# Maximum film thickness for full depletion

A uniformly doped p-type film on an insulator, with no depletion from its back interface, is fully depleted at front threshold if and only if

$$t_{\rm si}<t_{\rm max}=\sqrt{\frac{4\,\varepsilon_{\rm si}\,\phi_F}{q\,N_A}},\qquad \phi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

Problems 1 to 4 derive this condition, and Problems 5 to 8 draw consequences from it. Problem 8 applies it to a film of 80 nm at 450 K.

## Premises and conventions

- **Geometry.** The problem is one-dimensional. The front interface lies at $x=0$ and the back interface at $x=t_{\rm si}$.
- **Doping.** The acceptor density $N_A$ is uniform, every acceptor is ionized, and $N_A>n_i$. The elementary charge $q$ is positive.
- **Potential.** $\psi(x)$ is the electrostatic potential relative to neutral material of the same doping. A positive $\psi$ repels holes and attracts electrons.
- **Carriers.** Electrons and holes share one Fermi level and obey Boltzmann statistics, so $p=p_0e^{-q\psi/kT}$ and $n=n_0e^{q\psi/kT}$. Here $p_0$ and $n_0$ are the densities in neutral material.
- **Sharp depletion.** The charge density is $-qN_A$ in the depleted part and zero in the neutral part. The charge of the electrons is left out up to and including threshold.
- **Back interface.** The electric field is zero at $x=t_{\rm si}$. This is the meaning of "no depletion from the back interface".
- **Front threshold.** The electron density at the front surface equals the hole density in neutral material, $n(0)=p_0$.
- **Full depletion at threshold.** As the gate raises the front surface potential $\psi_{\rm s}=\psi(0)$, the depletion edge reaches the back interface before $\psi_{\rm s}$ reaches its threshold value.

## Problem 1: The Fermi potential of the neutral film

Find $p_0$ from charge neutrality. Define $\phi_B=(kT/q)\ln(p_0/n_i)$ and show how far it lies from $\phi_F=(kT/q)\ln(N_A/n_i)$.

### Solution

Neutrality and the mass-action law give two equations:

$$p_0-n_0=N_A,\qquad p_0n_0=n_i^2.$$

Eliminating $n_0$ gives $p_0^2-N_Ap_0-n_i^2=0$. The positive root is

$$p_0=\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2}.$$

Write $r=n_i/N_A$. The difference between the two potentials is then

$$\phi_B-\phi_F=\frac{kT}{q}\ln\frac{p_0}{N_A}=\frac{kT}{q}\ln\frac{1+\sqrt{1+4r^2}}{2}.$$

Since $(1+2r^2)^2=1+4r^2+4r^4$, the square root is smaller than $1+2r^2$. The argument of the logarithm is therefore smaller than $1+r^2$, and $\ln(1+r^2)<r^2$. The result is a two-sided bound:

$$0<\phi_B-\phi_F<\frac{kT}{q}\left(\frac{n_i}{N_A}\right)^2.$$

From here on $p_0$ is replaced by $N_A$ and $\phi_B$ by $\phi_F$. The bound states the price of this step, and Problem 8 evaluates it.

## Problem 2: The surface potential at threshold

Find the value of $\psi_{\rm s}$ at which $n(0)=p_0$. What is the state of the surface at half this value?

### Solution

The threshold condition reads $n_0e^{q\psi_{\rm s}/kT}=p_0$. Solve for the potential and insert $n_0=n_i^2/p_0$:

$$\psi_{\rm s}=\frac{kT}{q}\ln\frac{p_0}{n_0}=\frac{kT}{q}\ln\frac{p_0^2}{n_i^2}=2\phi_B.$$

With the replacement from Problem 1, the threshold value is

$$\psi_{\rm s,th}=2\phi_F.$$

At half this value, $\psi_{\rm s}=\phi_B$, the electron density is $n(0)=n_0\,p_0/n_i=n_i$. The hole density is $p(0)=p_0\,n_i/p_0=n_i$ as well. The surface is then intrinsic. The first $\phi_F$ brings the surface from p-type to intrinsic, and the second brings it from intrinsic to an electron density equal to the original hole density.

## Problem 3: The potential in a partly depleted film

The film is depleted for $0<x<W$ and neutral for $W<x<t_{\rm si}$. Find $\psi(x)$, the surface potential and the field at the front surface.

### Solution

Start at the back. The field is zero at $x=t_{\rm si}$, and the neutral part holds no charge. By Gauss's law the field is zero throughout the neutral part, down to $x=W$. The potential there is $\psi=0$ by convention. The depleted part thus obeys

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_{\rm si}},\qquad \psi(W)=0,\qquad \psi'(W)=0.$$

The sign follows from Poisson's equation, $\psi''=-\rho/\varepsilon_{\rm si}$ with $\rho=-qN_A$. The first integration, from $x$ to $W$, gives

$$\psi'(x)=-\frac{qN_A}{\varepsilon_{\rm si}}(W-x).$$

The second integration gives a parabola with its minimum at the depletion edge:

$$\psi(x)=\frac{qN_A}{2\varepsilon_{\rm si}}(W-x)^2.$$

At the front surface this becomes

$$\psi_{\rm s}=\frac{qN_AW^2}{2\varepsilon_{\rm si}},\qquad E(0)=-\psi'(0)=\frac{qN_AW}{\varepsilon_{\rm si}}.$$

The field points from the front interface into the film. Multiplied by $\varepsilon_{\rm si}$ it equals $qN_AW$, the magnitude of the depletion charge per area, as Gauss's law requires.

## Problem 4: The thickness condition

Use Problems 2 and 3 to find which films are fully depleted at front threshold. Treat thin and thick films separately, so that the condition is shown to be both necessary and sufficient.

### Solution

By Problem 3, $\psi_{\rm s}$ and $W$ rise together. The depletion edge arrives at the back interface when $W=t_{\rm si}$, at the surface potential

$$\psi_{\rm fd}=\frac{qN_At_{\rm si}^2}{2\varepsilon_{\rm si}}.$$

The film is fully depleted at threshold when this value is passed before threshold, that is, when $\psi_{\rm fd}<2\phi_F$. Solving for the thickness gives

$$t_{\rm si}<t_{\rm max}=\sqrt{\frac{4\varepsilon_{\rm si}\phi_F}{qN_A}}.$$

The three cases are:

- **$t_{\rm si}<t_{\rm max}$.** The edge reaches the back before threshold. The film is fully depleted at threshold.
- **$t_{\rm si}=t_{\rm max}$.** The edge arrives exactly at threshold. By the convention above, this case does not count as full depletion.
- **$t_{\rm si}>t_{\rm max}$.** At threshold the edge stands at $W=t_{\rm max}$. A neutral layer of thickness $t_{\rm si}-t_{\rm max}$ remains at the back.

The factor 4 is the product of two factors of 2. One comes from the double integration of a constant charge density, the other from the threshold potential $2\phi_F$. With a 2 in place of the 4, the formula would give the depletion width at $\psi_{\rm s}=\phi_F$, where the surface is merely intrinsic.

## Problem 5: The back potential of a fully depleted film

Let $t_{\rm si}<t_{\rm max}$. Find the potential $\psi_{\rm b}=\psi(t_{\rm si})$ at front threshold, and the hole density it implies at the back.

### Solution

Once the edge has reached the back, the whole film carries the charge density $-qN_A$. The field at the back is still zero, but the potential there is no longer tied to a neutral layer. Two integrations from the back give

$$\psi(x)=\psi_{\rm b}+\frac{qN_A}{2\varepsilon_{\rm si}}(t_{\rm si}-x)^2.$$

The difference $\psi_{\rm s}-\psi_{\rm b}=\psi_{\rm fd}$ is fixed by doping and thickness. Each further rise of the front surface potential lifts the back potential by the same amount. At threshold, $\psi_{\rm s}=2\phi_F$, and therefore

$$\psi_{\rm b}=2\phi_F-\psi_{\rm fd}=2\phi_F\left(1-\frac{t_{\rm si}^2}{t_{\rm max}^2}\right).$$

The second form uses $2\phi_F=qN_At_{\rm max}^2/(2\varepsilon_{\rm si})$. It restates the thickness condition as a sign: $\psi_{\rm b}$ is positive exactly when $t_{\rm si}<t_{\rm max}$.

The Boltzmann factor turns this potential into a hole density at the back:

$$\frac{p(t_{\rm si})}{p_0}=e^{-q\psi_{\rm b}/kT}.$$

As $t_{\rm si}$ approaches $t_{\rm max}$, $\psi_{\rm b}$ goes to zero and this ratio goes to one. The thickness condition thus locates the sharp depletion edge. It does not state that the holes at the back have vanished. In a given material at fixed doping and temperature, a larger margin $t_{\rm max}-t_{\rm si}$ means a larger $\psi_{\rm b}$ and so a lower hole density at the back.

## Problem 6: The effect of doping

At fixed temperature, does heavier doping raise or lower $t_{\rm max}$? The doping enters twice: it raises $\phi_F$ in the numerator and $N_A$ in the denominator.

### Solution

Take the logarithm of the result:

$$\ln t_{\rm max}=\tfrac12\ln\phi_F-\tfrac12\ln N_A+\text{const}.$$

At fixed $T$ and $n_i$, $\phi_F$ is proportional to $\ln(N_A/n_i)$, so

$$\frac{d\ln\phi_F}{d\ln N_A}=\frac{1}{\ln(N_A/n_i)}.$$

The logarithmic slope of the maximum thickness follows:

$$\frac{d\ln t_{\rm max}}{d\ln N_A}=-\frac12\left(1-\frac{1}{\ln(N_A/n_i)}\right).$$

It is negative when $\ln(N_A/n_i)>1$, that is, for $N_A>e\,n_i$. In this range the denominator wins, and a more heavily doped film must be thinner to be fully depleted.

## Problem 7: The effect of temperature

For nondegenerate parabolic bands,

$$n_i=N(T)\,e^{-E_g/2kT},\qquad N(T)=N_{\rm r}\left(\frac{T}{T_{\rm r}}\right)^{3/2},$$

where $N(T)$ is the geometric mean of the effective densities of states of the two bands. The gap $E_g$ is held constant. Find how $\phi_F$ changes with temperature at fixed doping.

Evaluate $t_{\rm max}$ at the reference temperature $T_{\rm r}=$ 300 K for $N_A=$ 10¹⁷ cm$^{-3}$. The film is a model semiconductor with these assumed parameters: relative permittivity 12, gap $E_g=$ 1.1 eV and $N_{\rm r}=$ 2 × 10¹⁹ cm$^{-3}$.

### Solution

Insert $n_i$ into the definition of $\phi_F$:

$$\phi_F=\frac{E_g}{2q}-\frac{kT}{q}\ln\frac{N(T)}{N_A}.$$

Differentiation acts on the factor $T$ and on the $T^{3/2}$ inside the logarithm. The latter contributes $T\cdot\frac{3}{2T}=\frac32$, so

$$\frac{d\phi_F}{dT}=-\frac{k}{q}\left[\ln\frac{N(T)}{N_A}+\frac32\right].$$

In the model $N_{\rm r}>N_A$, and $N(T)$ grows with $T$. The bracket is therefore positive at every temperature from $T_{\rm r}$ upward. There $\phi_F$ falls as the film is heated. The prefactor $kT/q$ does grow, but the rise of $n_i$ shrinks the logarithm $\ln(N_A/n_i)$ faster.

Since $t_{\rm max}\propto\sqrt{\phi_F}$ at fixed doping, the maximum thickness falls too, at half the relative rate:

$$\frac{1}{t_{\rm max}}\frac{dt_{\rm max}}{dT}=\frac{1}{2\phi_F}\frac{d\phi_F}{dT}.$$

At 300 K the model gives:

- $n_i=$ 1.15 × 10¹⁰ cm$^{-3}$
- $\phi_F=$ 0.413 V
- $t_{\rm max}=$ 105 nm

## Problem 8: A film of 80 nm at 450 K

The model film of Problem 7 has $t_{\rm si}=$ 80 nm and $N_A=$ 10¹⁷ cm$^{-3}$. It operates at 450 K, and its back interface contributes no depletion.

1. Is it fully depleted at front threshold?
2. What are the potential and the hole density at the back at threshold?
3. Would a film of 100 nm give the same answer at 300 K and at 450 K?
4. How far can $n_i$, the doping and the temperature each rise, with the other inputs held, before the 80 nm film loses full depletion?

### Solution

**Part 1.** The thermal voltage is $kT/q=$ 38.8 mV. The chain of formulas gives the following values, with those of Problem 7 beside them.

| Quantity | 300 K | 450 K |
|---|---|---|
| $n_i$ (cm$^{-3}$) | 1.15 × 10¹⁰ | 2.54 × 10¹³ |
| $\phi_F$ (V) | 0.413 | 0.321 |
| $2\phi_F$ (V) | 0.826 | 0.642 |
| $t_{\rm max}$ (nm) | 105 | 92.3 |

At 450 K the maximum thickness exceeds 80 nm, so the film is fully depleted at front threshold. The margin $t_{\rm max}-t_{\rm si}$ is 12.3 nm, compared with 24.7 nm at 300 K.

The same answer follows from the potentials. The depletion edge reaches the back at $\psi_{\rm fd}=$ 0.483 V, which lies below the threshold value of 0.642 V.

The replacement of $\phi_B$ by $\phi_F$ in Problem 1 has a relative price in $\phi_F$ below $(n_i/N_A)^2/\ln(N_A/n_i)=$ 7.8 × 10⁻⁹.

**Part 2.** At threshold the back potential is

$$\psi_{\rm b}=2\phi_F-\psi_{\rm fd},$$

which equals 0.159 V. The Boltzmann factor leaves a hole density at the back of 1.6 % of the neutral value. This figure is computed from the sharp-depletion potential. It therefore tests whether that premise agrees with its own result at the back interface.

**Part 3.** No. At 300 K a film of 100 nm is thinner than $t_{\rm max}$ and is fully depleted at threshold. At 450 K it is thicker than $t_{\rm max}$, and a neutral layer of 7.7 nm remains at its back. Heating alone turns this film from fully to partly depleted.

**Part 4.** Each limit follows from the equality $2\phi_F=\psi_{\rm fd}$.

*Intrinsic density.* Solving the equality for $n_i$ at fixed $T$ and $N_A$ gives the condition

$$n_i<N_A\,e^{-q\psi_{\rm fd}/2kT}.$$

The right side is 1.99 × 10¹⁴ cm$^{-3}$, which is 7.81 times the model's $n_i$. The answer of Part 1 therefore holds for every smaller value of $n_i$, with the assumed permittivity kept.

*Doping.* At fixed $T$ and $n_i$, the limiting doping $N_{\rm lim}$ solves

$$\frac{qN_{\rm lim}t_{\rm si}^2}{4\varepsilon_{\rm si}}=\frac{kT}{q}\ln\frac{N_{\rm lim}}{n_i}.$$

The root above $N_A$ is $N_{\rm lim}=$ 1.38 × 10¹⁷ cm$^{-3}$. Here $N_A>e\,n_i$, so by Problem 6 $t_{\rm max}$ falls steadily as the doping rises from $N_A$, and this root is the first and last one met on the way up.

*Temperature.* At fixed doping, the limiting temperature $T_{\rm lim}$ solves

$$\frac{E_g}{2q}-\frac{kT_{\rm lim}}{q}\ln\frac{N(T_{\rm lim})}{N_A}=\frac{\psi_{\rm fd}}{2}.$$

The model gives $T_{\rm lim}=$ 572 K. At 450 K the slope of $\phi_F$ is −0.638 mV/K. By Problem 7 $\phi_F$ falls at every temperature above 300 K, so the film is fully depleted at threshold from 300 K up to $T_{\rm lim}$, and the operating point of 450 K lies inside this range.

The maximum thickness falls all the way as the film is heated, crossing the line of the 100 nm film before 450 K and that of the 80 nm film only at $T_{\rm lim}=$ 572 K. The plot shows $t_{\rm max}$ against temperature for the model semiconductor at the fixed doping $N_A=$ 10¹⁷ cm$^{-3}$. A film is fully depleted at front threshold wherever its horizontal line lies below the curve.

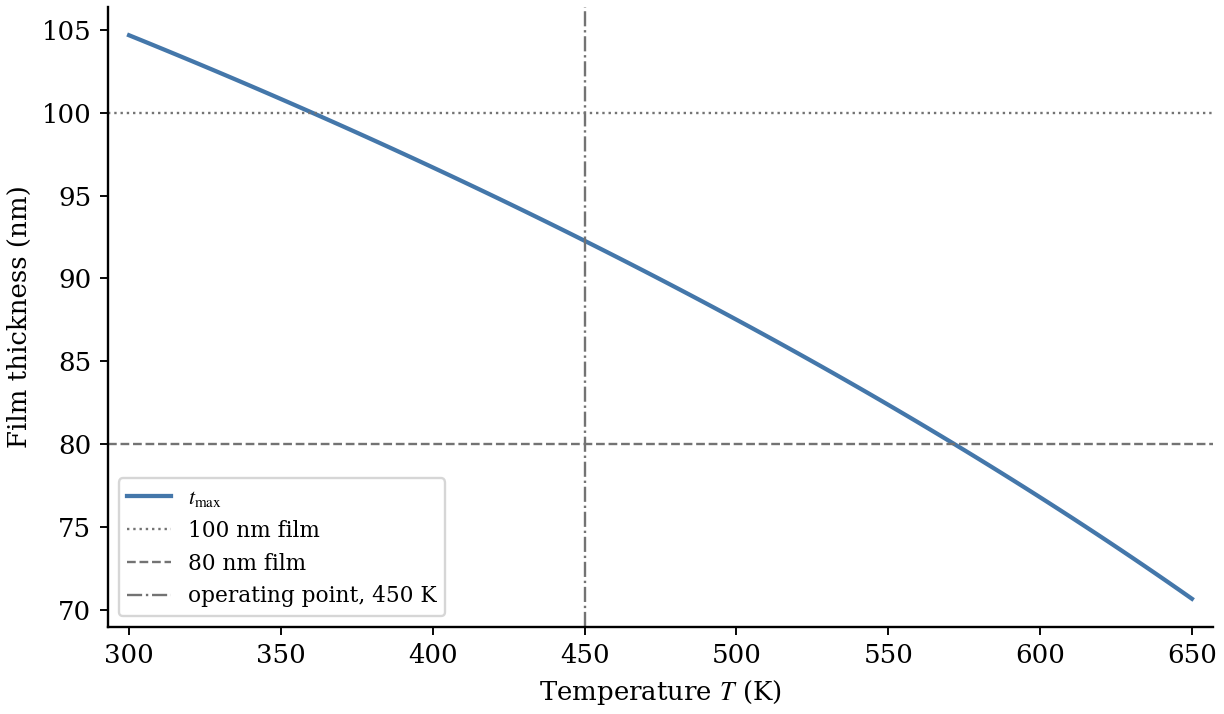

